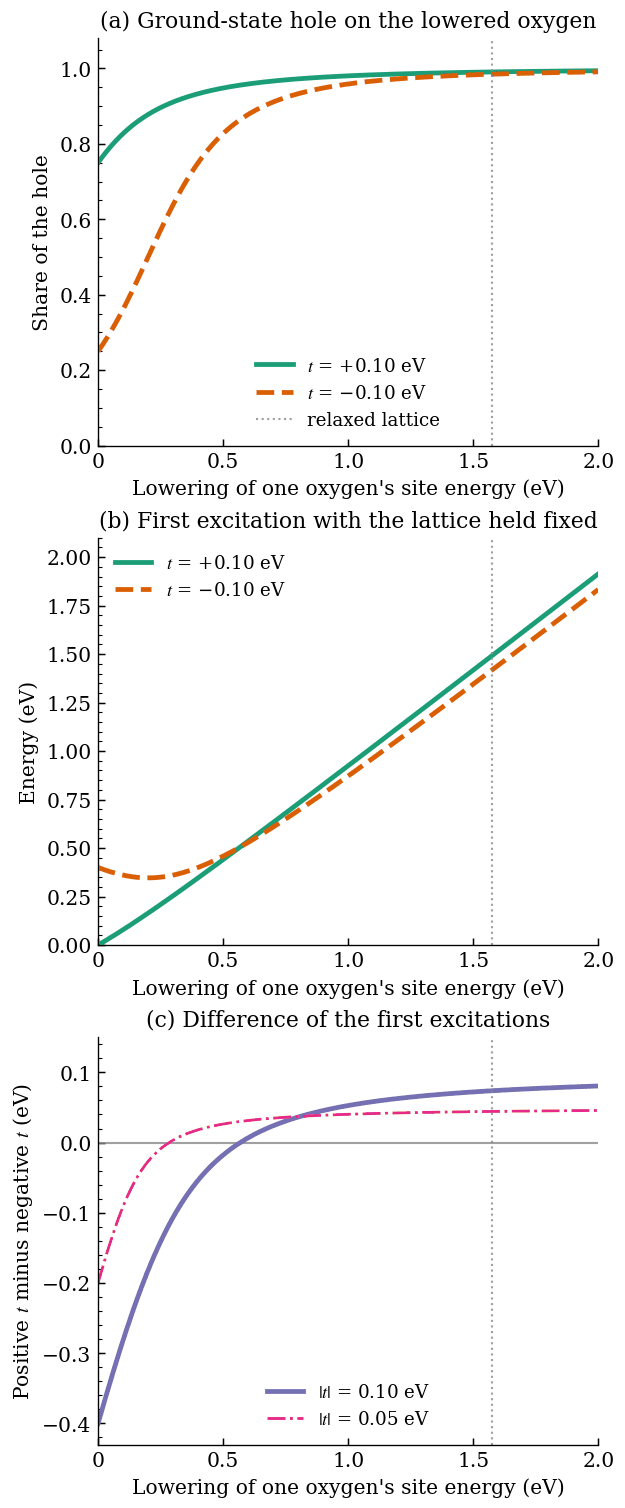

# Finding the sign of a hopping by splitting a level

A hole bound to an acceptor in an oxide is shared by four tetrahedral oxygens, modelled with one outward-pointing p orbital each and illustrative parameters. Does it hop between them with positive or negative $t$?

At the dotted line, the curves in (a) have merged, so the hole's location cannot decide. The excitation energy is a weak witness too. Both curves in (b) rise there almost one-for-one with the lowering, so a site-energy error equal to the height of the solid curve in (c) would make one sign pass for the other.

## A calculation that decides

Count states instead. The excited hole lives mainly on the other three oxygens, whose levels, relative to their site energy, are $-t$ (twice) and $2t$ (once). The lower level is a doublet for $t>0$ and a single state for $t<0$.

Use a first-principles calculation, which does not take $t$ as input. Freeze the lattice around the trapped hole, with the other three oxygens equivalent, and compute the excitations. Repeat with a small potential raising the hole's energy on one of these three by $\delta=0.03$ eV. To first order, a doublet splits by $2\delta/3=0.02$ eV; a single state only shifts.

Compare only levels built from outward-pointing p orbitals; the tangential ones may lie lower.